# Appendix: The J-integral in a one-mode model of a cracked silicone strip

## A.1 General statement

Consider a homogeneous elastic solid in static equilibrium, without body forces and with fields independent of $z$. Coordinates, lengths and normals refer to the undeformed body. The strain energy $W$ per undeformed volume depends on the displacement gradient, and the nominal stress obeys $dW=P_{ij}\,du_{i,j}$, so strains may be finite. A straight crack with traction-free faces lies on $y=0$, $x<a$. For a path $\Gamma$ running counterclockwise around the tip from the lower face to the upper, with outward normal $n_j$ and traction $T_i=P_{ij}n_j$, define

$$J=\int_\Gamma\left(W\,dy-T_i\,\frac{\partial u_i}{\partial x}\,dl\right),\tag{A1}$$

where $dl$ is the element of arc length.

This is the flux of the vector $W\delta_{jx}-P_{ij}u_{i,x}$. Homogeneity gives $\partial_xW=P_{ij}u_{i,jx}$, so its divergence is $-P_{ij,j}u_{i,x}$, which vanishes in equilibrium. Two paths and the face segments between them enclose a region free of the tip, and the faces contribute nothing because $dy=0$ and $T_i=0$ there. Hence $J$ is the same on both paths.

Under these premises, Rice's theorem equates $J$ to the energy release rate for straight advance of the tip, $G=-d\Pi/da$. Here $\Pi$ is the potential energy per unit length of crack front, differentiated at fixed loading. The model below yields $J$ and $G$ by separate calculations.

## A.2 A strip with one basis function

A model silicone encapsulant fills $0<x<\ell$, $|y|<h$, and is cracked along $0<x<a$. Its ends are free. Rigid grips at $y=\pm h$ are displaced by $\pm\Delta$ along $z$, imposing the nominal shear $\gamma=\Delta/h$. The displacement is an antiplane field $w(x,y)$, odd in $y$; subscripts $x$ and $y$ on $w$ denote derivatives.

The material is taken as incompressible, with the assumed strain energy

$$W(g)=\mu\left(\frac{g^2}{2}+\frac{b\,g^4}{4}\right),\qquad g^2=I_1-3=w_x^2+w_y^2 .\tag{A2}$$

Here $I_1=\operatorname{tr}(F^{T}F)$, $F$ is the deformation gradient, $\mu$ is the shear modulus and $b\ge0$ sets the stiffening. The nominal stress is $P=\mu(1+bg^2)F-qF^{-T}$. Choosing the pressure $q=\mu(1+bg^2)$ removes the in-plane stresses and satisfies in-plane equilibrium, while $P_{zx}=\mu(1+bg^2)w_x$ and $P_{zy}=\mu(1+bg^2)w_y$.

In the upper half we keep one basis function, $h-y$, which vanishes at the grip:

$$w=\Delta-s(x)\,(h-y).\tag{A3}$$

The amplitude $s=w_y$ is the local shear. With $p=h\,ds/dx$, the other gradient is $w_x=-p\,(1-y/h)$. On the ligament $x\ge a$, antisymmetry requires $w(x,0)=0$, so $s=\gamma$ and $p=0$.

Averaging (A2) over the thickness gives

$$\bar W(s,p)=\mu\left[\frac12\left(s^2+\frac{p^2}{3}\right)+\frac b4\left(s^4+\frac{2s^2p^2}{3}+\frac{p^4}{5}\right)\right].\tag{A4}$$

Fixed grips do no work, so

$$\Pi=2h\int_0^a\bar W\,dx+2h(\ell-a)\,W(\gamma).\tag{A5}$$

Making $\Pi$ stationary, with $s$ continuous at the tip, gives

$$h\frac{d}{dx}\frac{\partial\bar W}{\partial p}=\frac{\partial\bar W}{\partial s},\qquad p(0)=0,\qquad s(a)=\gamma .\tag{A6}$$

The condition $p(0)=0$ is the natural boundary condition $\partial\bar W/\partial p=0$ at the free end. We write $s_e=s(0)$ for the shear there.

## A.3 Path independence

Take a rectangular path that crosses the strip at $x_1<a$ and $x_2>a$ and follows the grips in between. The grips contribute nothing, since $dy=0$ and $w_x=0$ on them. The thickness average of $P_{zx}w_x$ is $p\,\partial\bar W/\partial p$, so (A1) becomes

$$J=2h\,[H(x_2)-H(x_1)],$$

$$H=\bar W-p\frac{\partial\bar W}{\partial p}=\mu\left[\frac12\left(s^2-\frac{p^2}{3}\right)+\frac b4\left(s^4-\frac{2s^2p^2}{3}-\frac{3p^4}{5}\right)\right].\tag{A7}$$

Behind the tip, (A6) gives

$$\frac{dH}{dx}=\frac{ds}{dx}\left(\frac{\partial\bar W}{\partial s}-h\frac{d}{dx}\frac{\partial\bar W}{\partial p}\right)=0,$$

so $H$ keeps its free-end value $W(s_e)$. Ahead of the tip $H=W(\gamma)$. For every choice of $x_1$ and $x_2$, therefore,

$$J=2h\,[W(\gamma)-W(s_e)].\tag{A8}$$

The whole of $J$ comes from the jump of $H$ at the tip, where $p$ drops to zero.

## A.4 Energy release rate

Now differentiate (A5) with respect to $a$ at fixed $\Delta$. The profile changes by $\partial_as$ at fixed $x$. After integration by parts, (A6) removes the interior term and the term at the free end, leaving

$$\frac{d}{da}\int_0^a\bar W\,dx=\left[\bar W+h\frac{\partial\bar W}{\partial p}\,\partial_as\right]_{x=a^-}.$$

Because $s=\gamma$ at the moving tip, $\partial_as=-ds/dx=-p/h$ there. The bracket is thus $H(a^-)=W(s_e)$. The ligament term of (A5) contributes $-2hW(\gamma)$ to $d\Pi/da$, and so

$$G=-\frac{d\Pi}{da}=2h\,[W(\gamma)-W(s_e)]=J.\tag{A9}$$

## A.5 Closed-form solutions

**Long crack, $b>0$.** For $a\to\infty$ the strip is unstrained far behind the tip. Then $s_e=0$ and

$$J=G=\mu h\left(\gamma^2+\frac{b\gamma^4}{2}\right).\tag{A10}$$

With $r=p/s$ and $m=bs^2$, the condition $H=0$ gives

$$m=\frac{10\,(3-r^2)}{9r^4+10r^2-15},\qquad r^2=\frac{\sqrt{160m^2+320m+25}-5(1+m)}{9m}.\tag{A11}$$

The first denominator factors as $9(r^2-A^2)(r^2+B^2)$, with $A^2=(4\sqrt{10}-5)/9$ and $B^2=(4\sqrt{10}+5)/9$, and $A<r<\sqrt3$. From $dx=h\,d(\ln s)/r$,

$$\frac1h\frac{dx}{dr}=\frac1{r^2-3}-\frac1{r^2-A^2}-\frac1{r^2+B^2}.$$

Integration gives $(a-x)/h=\Phi(r_t)-\Phi(r)$, where $r_t$ is the value of $r$ at $s=\gamma$ and

$$\Phi(r)=\frac1A\operatorname{artanh}\frac Ar-\frac1{\sqrt3}\operatorname{artanh}\frac r{\sqrt3}-\frac1B\arctan\frac rB .\tag{A12}$$

Equations (A11) and (A12) give the profile in parametric form.

**Any crack length, $b=0$.** Equation (A6) reduces to $h^2\,d^2s/dx^2=3s$, so $s=\gamma\cosh(\sqrt3x/h)/\cosh(\sqrt3a/h)$. Then

$$\Pi=\mu\gamma^2h\left[\frac h{\sqrt3}\tanh\frac{\sqrt3a}{h}+\ell-a\right].$$

Differentiating this expression and evaluating (A8) both give

$$G=J=\mu\gamma^2h\tanh^2\frac{\sqrt3a}{h}.\tag{A13}$$

## A.6 Numbers

Take the assumed model parameters $\mu$ = 0.5 MPa and $b$ = 0.4, with $h$ = 0.1 mm and $\Delta$ = 0.12 mm, so that $\gamma$ = 1.2. For the long crack, (A10) gives the model value $G$ = 92.74 J/m².

The table splits (A1) into its energy term, $2h[W(\gamma)-\bar W]$, and its traction term, $2hp\,\partial\bar W/\partial p$, with $\bar W$ and $p$ evaluated at four positions $x_1$ of the rear leg.

| $s(x_1)/\gamma$ | $(a-x_1)/h$ | Energy term (J/m²) | Traction term (J/m²) | $J$ (J/m²) |
|---|---|---|---|---|
| 3/4 | 0.219 | 7.75 | 84.98 | 92.74 |
| 1/2 | 0.502 | 56.75 | 35.99 | 92.74 |
| 1/4 | 0.940 | 83.81 | 8.92 | 92.74 |
| 1/10 | 1.48 | 91.30 | 1.44 | 92.74 |

The traction term dominates on the innermost path and the energy term on the outermost, while their sum stays equal to $G$.

For a finite crack, $H=W(s_e)$ is a quadratic in $p^2$. Its positive root gives $a=h\int_{s_e}^{\gamma}ds/p$, and the substitution $dx=h\,ds/p$ turns (A5) into a second quadrature. The choice $s_e=\gamma/2$ corresponds to $a$ = 0.0839 mm. A central difference of $\Pi$ between neighbouring crack lengths gives $G$ = 73.44 J/m², and (A8) gives $J$ = 73.44 J/m².

## A.7 Comparison with the continuum

The model imposes equilibrium as one weighted average over the thickness, so its proof of path independence covers rectangles that span the strip. The local equilibrium of Section A.1 covers every path around the tip. Both proofs use the absence of explicit $x$-dependence in the energy.

For a long crack and a long ligament, let the unrestricted field be unstrained far behind the tip and uniformly sheared far ahead. A rectangle with legs in these two regions gives $J=2hW(\gamma)$. The one-mode result (A10) therefore equals the continuum value for every $b\ge0$.

For a finite crack with $b=0$ and $\ell\to\infty$, the unrestricted field is harmonic. With $\zeta=x+iy$ and $k=\pi/(2h)$, it is given by

$$(w_y+iw_x)^2=\frac{\gamma^2\sinh^2k\zeta}{\sinh^2k\zeta-\sinh^2ka}.$$

The right side is negative on the crack, so $w_y=0$ there. It is positive on the grips and the free end, so $w_x=0$ there, and it tends to $\gamma^2$ far ahead. Equation (A1) becomes $J=\tfrac12\mu\operatorname{Im}\oint(w_y+iw_x)^2\,d\zeta$. Every path around the tip encloses the single pole $\zeta=a$, with residue $\gamma^2\tanh(ka)/(2k)$, so

$$J=G=\mu\gamma^2h\tanh\frac{\pi a}{2h}.\tag{A14}$$

At $a=h$, the ratio $G/(\mu\gamma^2h)$ is 0.882 from (A13) and 0.917 from (A14), and both tend to 1 as $a/h\to\infty$. Restricting the field to one mode thus changes the value of $G$ for a finite crack, while it preserves the identity $J=G$.

The one-mode result (A13) is compared with the continuum result (A14) in the plot of $G/(\mu\gamma^2h)$ against $a/h$, for $b=0$ and $\ell\to\infty$. For short cracks the model falls well below the continuum, growing as $3(a/h)^2$ instead of $\pi a/(2h)$. The shortfall has narrowed to 3.8% at $a=h$, and both curves then level off at the long-crack value (A10).

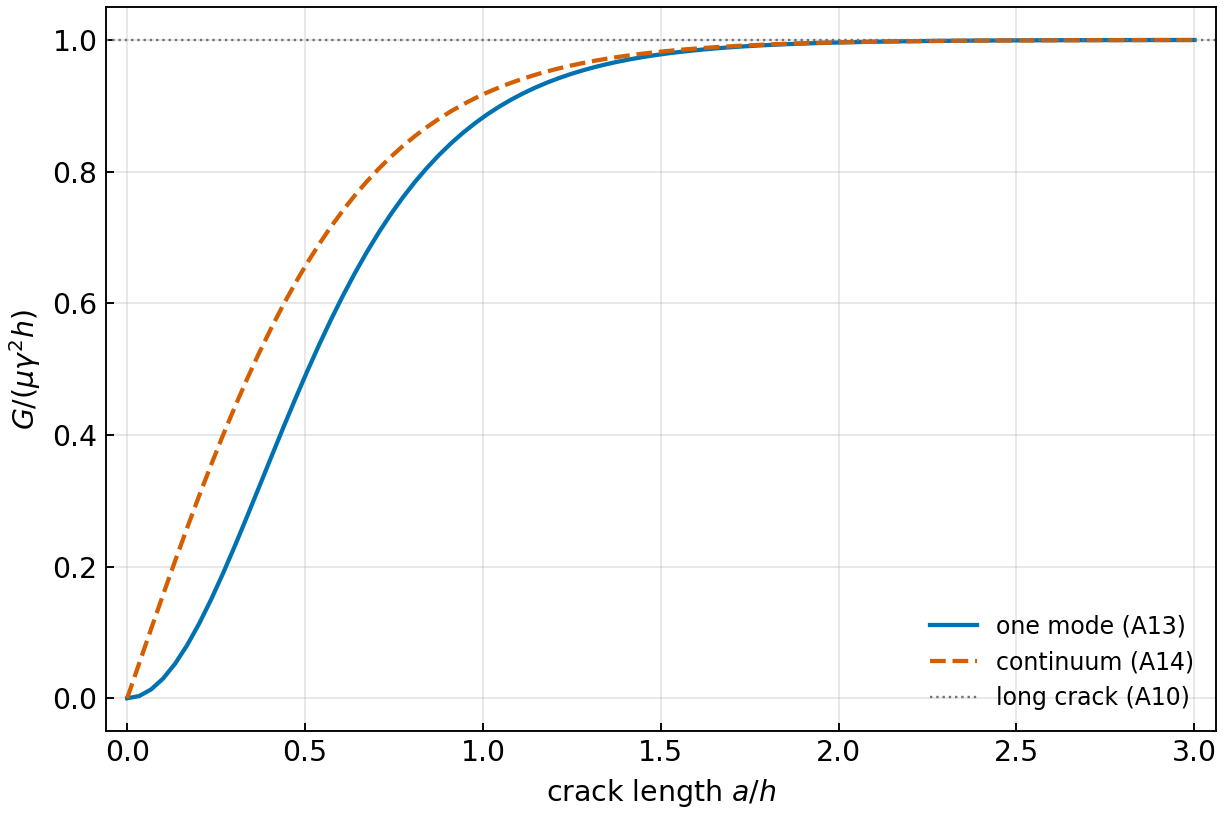

